# Velocity correlations in a sheared gas: limits and scaling

Nitrogen fills the gap between a moving stage and a fixed plate. The shear distorts the thermal velocity fluctuations of the gas, correlates them over long distances and changes the viscosity. One length organises all of these effects.

## Model and dimensionless groups

The plates are a distance $h$ apart and slide at relative speed $U$. The base flow is $sy\,\mathbf e_x$, with shear rate $s=U/h>0$. The premises are:

- The flow is laminar, isothermal and incompressible, with density $\rho$ and kinematic viscosity $\nu$.
- The equations are linear in the velocity fluctuation $\mathbf v$, and the random force $\mathbf f$ keeps its equilibrium strength.
- The lengths of interest lie between a continuum cutoff $1/\Lambda$ and $h$, and the fluid is treated as unbounded.

With pressure fluctuation $p'$,

$$\partial_t\mathbf v+sy\,\partial_x\mathbf v+sv_y\mathbf e_x=-\nabla p'/\rho+\nu\nabla^2\mathbf v+\mathbf f,\qquad\nabla\cdot\mathbf v=0.\tag{1}$$

Temperature enters through $c=k_BT/\rho$, measured in m⁵/s². A mode of wavenumber $k$ decays at the rate $\nu k^2$, and equating this to $s$ defines the length $l=\sqrt{\nu/s}$. The dimensionless groups are

$$\kappa=kl,\qquad \mathrm{Re}=\frac{sh^2}{\nu}=\frac{h^2}{l^2},\qquad\epsilon=\frac{c}{\nu^2l},\qquad\Lambda l.$$

The group $\epsilon$ is the thermal velocity variance in a volume $l^3$, namely $c/l^3$, divided by $(sl)^2$. We take $\epsilon\ll1$.

## Following one mode

The advection term in (1) makes each wavevector drift as $\dot k_y=-sk_x$. Write $\mathbf n=\mathbf k/k$ and $n_\perp^2=1-n_y^2$. Projection on the transverse directions $\mathbf e_1=(\mathbf e_y-n_y\mathbf n)/n_\perp$ and $\mathbf e_2=\mathbf n\times\mathbf e_1$ removes the pressure:

$$\dot v_1=(sn_xn_y-\nu k^2)v_1+f_1,\qquad\dot v_2=sn_zv_1-\nu k^2v_2+f_2.\tag{2}$$

By the fluctuation-dissipation theorem, $f_1$ and $f_2$ are independent white noises of strength $2\nu k^2c$. We define the equal-time spectrum by

$$\langle v_i(\mathbf r)v_j(0)\rangle=\int\frac{d^3k}{(2\pi)^3}e^{i\mathbf k\cdot\mathbf r}C_{ij}(\mathbf k),$$

and write $C_{ab}=c(\delta_{ab}+\Delta_{ab})$ in the transverse basis. The excess $\Delta$ vanishes at $s=0$.

Measure time into the past by the strain $\gamma$, which is $s$ times the elapsed time. The wavenumber then was $qk$, where

$$q^2=1+2\gamma n_xn_y+\gamma^2n_x^2.$$

Viscosity has since reduced the variance by $E=e^{-2\kappa^2a}$, with

$$a=\int_0^\gamma q^2d\gamma'=\gamma+\gamma^2n_xn_y+\tfrac13\gamma^3n_x^2.$$

The shear terms of (2) have multiplied $(v_1,v_2)$ by

$$G=\begin{pmatrix}q&0\\qn_zJ&1\end{pmatrix},\qquad J=\int_0^\gamma\frac{d\gamma'}{q^2}.$$

Summing the noise from all earlier times gives $C=c\int_0^\infty2\kappa^2q^2E\,GG^{T}d\gamma$. Since $2\kappa^2q^2E=-\partial_\gamma E$, integration by parts yields

$$(\Delta_{11},\Delta_{12},\Delta_{22})=\int_0^\infty E\,\partial_\gamma\left(q^2,\;q^2n_zJ,\;q^2n_z^2J^2\right)d\gamma.\tag{3}$$

## Short waves or weak shear: $\kappa\gg1$

Each further integration by parts in (3) brings a factor $\kappa^{-2}$:

$$\Delta_{11}=\frac{n_xn_y}{\kappa^2}+\frac{n_x^2(1-2n_y^2)}{2\kappa^4}+O(\kappa^{-6}).\tag{4}$$

The other components begin as $\Delta_{12}\simeq n_z/2\kappa^2$ and $\Delta_{22}\simeq n_z^2/2\kappa^4$. In dimensional form, the first term of (4) is the linear response

$$c\,\Delta_{11}\simeq\frac{k_BT}{\rho}\,\frac{s\,k_xk_y}{\nu k^4}.$$

Let $g(\mathbf r)$ be the shear-induced part of $\langle v_y(\mathbf r)v_y(0)\rangle$. Because $v_y=n_\perp v_1$, it is the transform of $cn_\perp^2\Delta_{11}$. The transforms of $k^{-4}$ and $k^{-6}$ are $-r/8\pi$ and $r^3/96\pi$, and each factor $k_j$ becomes $-i\partial_j$. Hence

$$g\simeq-\frac{c}{32\pi l^2}\,\frac{xy}{r^3}\left(1+\frac{3y^2}{r^2}\right),\qquad r\ll l.\tag{5}$$

This correlation falls as $1/r$. The rest of the spectrum decays as $k^{-4}$ and is integrable, so the leading correction is a constant of order $c/l^3$, of relative order $r/l$.

## Long waves or strong shear: $\kappa\ll1$

Put $w=\gamma+n_y/n_x$, so that $q^2=n_\perp^2+n_x^2w^2$ and

$$\Delta_{11}=2n_x^2\int_{n_y/n_x}^\infty wE\,dw.$$

Up to a constant, the exponent of $E$ is $-(w/w_*)^3-2\kappa^2n_\perp^2w$, with $w_*=(3/2)^{1/3}|n_x\kappa|^{-2/3}$. The cubic term ends the mode's memory if $\kappa^2w_*\ll1$, that is, if $\kappa^2\ll|n_x|$.

Keeping the cubic term and integrating from zero gives $\Gamma(5/3)n_x^2w_*^2$. Restoring the lower limit adds $-n_y^2$, and the first order in the linear term adds $-2n_\perp^2$. In a fixed direction, therefore,

$$\Delta_{11}=\Gamma(\tfrac53)\left(\tfrac32\right)^{2/3}\frac{|n_x|^{2/3}}{\kappa^{4/3}}-(2-n_y^2)+O(\kappa^{2/3}).\tag{6}$$

This is the Lutsko-Dufty $k^{-4/3}$ law. Since $J$ tends to a finite limit at large strain, $\Delta_{12}$ and $\Delta_{22}$ share the exponent when $n_z\neq0$.

The leading term of (6) has a bounded angular factor. Rescaling $\mathbf k$ by $1/r$ in the three-dimensional transform then gives the power $r^{-3+4/3}$:

$$g\simeq\frac{c}{l^3}\left(\frac lr\right)^{5/3}\Phi(\mathbf r/r),\qquad l\ll r\ll h,\tag{7}$$

where $\Phi$ is a dimensionless function of direction, taken off the $x$ axis.

Modes with $n_x=0$ do not drift. For them $q=1$ and $J=a=\gamma$, so (3) gives $\Delta_{11}=0$ and $\Delta_{22}=n_z^2/2\kappa^4$ at every $\kappa$. This steeper term belongs to $v_x$, which is why (7) is stated for $v_y$.

## The crossover

The forms (5) and (7) both have the scale $c/l^3$ at $r\sim l$. The table compares the spectra along $\mathbf n=(2,1,2)/3$.

| $\kappa$ | $\Delta_{11}$ from (3) | Long-wave form (6) | Short-wave form (4) |
|---|---|---|---|
| 0.01 | 417.2 | 417.1 | – |
| 0.1 | 17.8 | 17.6 | – |
| 1 | 0.301 | – | 0.395 |
| 3 | 0.0266 | – | 0.0268 |
| 10 | 0.00224 | – | 0.00224 |

In this direction the excess passes the equilibrium value, $\Delta_{11}=1$, between $\kappa=$ 0.1 and $\kappa=$ 1.

The spectrum bends smoothly from the $\kappa^{-4/3}$ law at long waves to the $\kappa^{-2}$ linear response at short waves, and at the smallest $\kappa$ it lies well below the extrapolated linear response. The figure shows $\Delta_{11}$ from (3) along $\mathbf n=(2,1,2)/3$, together with the leading terms of (6) and (4). The horizontal line marks $\Delta_{11}=1$, where the excess equals the equilibrium spectrum.

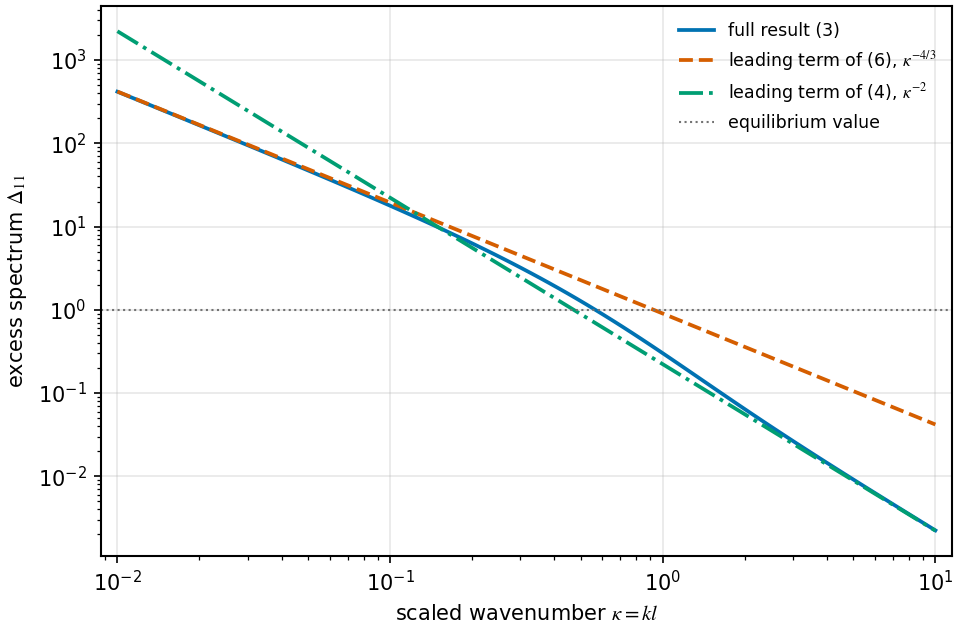

## Shear-dependent viscosity

The fluctuations add $-\rho\langle v_xv_y\rangle$ to the shear stress. Their contribution to the viscosity $\eta$ is

$$\frac{k_BT}{s}\int\frac{d^3k}{(2\pi)^3}P,\qquad P=n_xn_y\Delta_{11}+n_z\Delta_{12}.$$

With $M=n_xn_y+n_z^2J$, equation (3) gives $P=\int_0^\infty E\,\partial_\gamma(q^2M)\,d\gamma$. One integration by parts splits this into

$$P=\frac{2n_x^2n_y^2+n_z^2}{2\kappa^2}+\frac1{2\kappa^2}\int_0^\infty EM\,\partial_\gamma^2\ln q^2\,d\gamma.$$

Integrated over $k<\Lambda$, the first term contributes $7k_BT\Lambda/(60\pi^2\nu)$. This is independent of $s$, and we include it in $\eta(0)=\rho\nu$. The second term converges as $\Lambda l\to\infty$, and its integral over $k$ is Gaussian:

$$\eta(s)-\eta(0)=\frac{k_BT}{32\sqrt2\,\pi^{5/2}sl^3}\int d\Omega\int_0^\infty\frac{M\,\partial_\gamma^2\ln q^2}{\sqrt a}\,d\gamma.$$

Substitute $\mathbf n=(\cos\theta\cos\phi,\sin\theta,\cos\theta\sin\phi)$ and $\tan\theta'=\tan\theta+\gamma\cos\phi$ for $\cos\phi>0$; the other hemisphere contributes equally. The $\phi$ integral is a beta function $B$, and the whole integral becomes $\tfrac25B(\tfrac12,\tfrac34)W$, with

$$W=\int_{-\pi/2}^{\pi/2}d\theta\int_\theta^{\pi/2}d\theta'\,\frac{\cos2\theta'\,[3\sin2\theta+4(\theta'-\theta)]}{\sqrt{F(\theta')-F(\theta)}},$$

where $F(\theta)=\tan\theta+\tfrac13\tan^3\theta$. Quadrature gives $W=$ −0.757. The result is the Kawasaki-Gunton square-root law:

$$\eta(s)-\eta(0)=-A\,\frac{k_BT\,s^{1/2}}{\nu^{3/2}}=-A\,\epsilon\,\eta(0),\qquad A=-\frac{B(\frac12,\frac34)\,W}{80\sqrt2\,\pi^{5/2}}.\tag{8}$$

The coefficient $A=$ 9.16 × 10⁻⁴ is positive, so the incompressible model thins under shear.

At large $\kappa$ the second term of $P$ starts with a $\kappa^{-4}$ part that is odd in $n_x$ and cancels over angles. The next part, of order $\kappa^{-6}$, makes the relative cutoff correction to (8) of order $(\Lambda l)^{-3}$.

## Numbers for nitrogen between plates

Take an ideal gas of molecular mass 28 amu at 300 K and 100000 Pa, with $h=$ 2 mm and $U=$ 2 m/s. We assume $\nu=$ 15 mm²/s and $1/\Lambda=$ 0.001 mm, so the results are those of this model gas.

| Quantity | Value |
|---|---|
| Density $\rho$ | 1.12 kg/m³ |
| Shear rate $s$ | 1000 s⁻¹ |
| Crossover length $l$ | 0.122 mm |
| $\mathrm{Re}$ | 267 |
| $\Lambda l$ | 122 |
| $\epsilon$ | 1.34 × 10⁻⁷ |
| $g$ from (5) at $r=$ 0.01 mm, $x=y$, $z=0$ | −3.06 × 10⁻¹⁰ m²/s² |
| Relative viscosity change from (8) | −1.23 × 10⁻¹⁰ |

The viscosity changes by less than one part in $10^9$, although the long-wave spectrum exceeds its equilibrium value. The size of $\Delta$ is set by $\kappa$, whereas the stress carries the additional factor $\epsilon$.

Equations (7) and (8) require $l\ll h$, or $\mathrm{Re}\gg1$. For $\mathrm{Re}\ll1$, every wave that fits in the gap has $\kappa\gg1$, and the $r^{-5/3}$ range is absent. The crossover $l=h$ lies at $U=\nu/h=$ 7.50 mm/s.

If $\eta(0)$ is assumed independent of the pressure $p$ at fixed temperature, then $l\propto(sp)^{-1/2}$ and $\epsilon\propto s^{1/2}p^{3/2}$. Pumping the gap down at the original speed increases $l$ until it reaches $h$ at 375 Pa.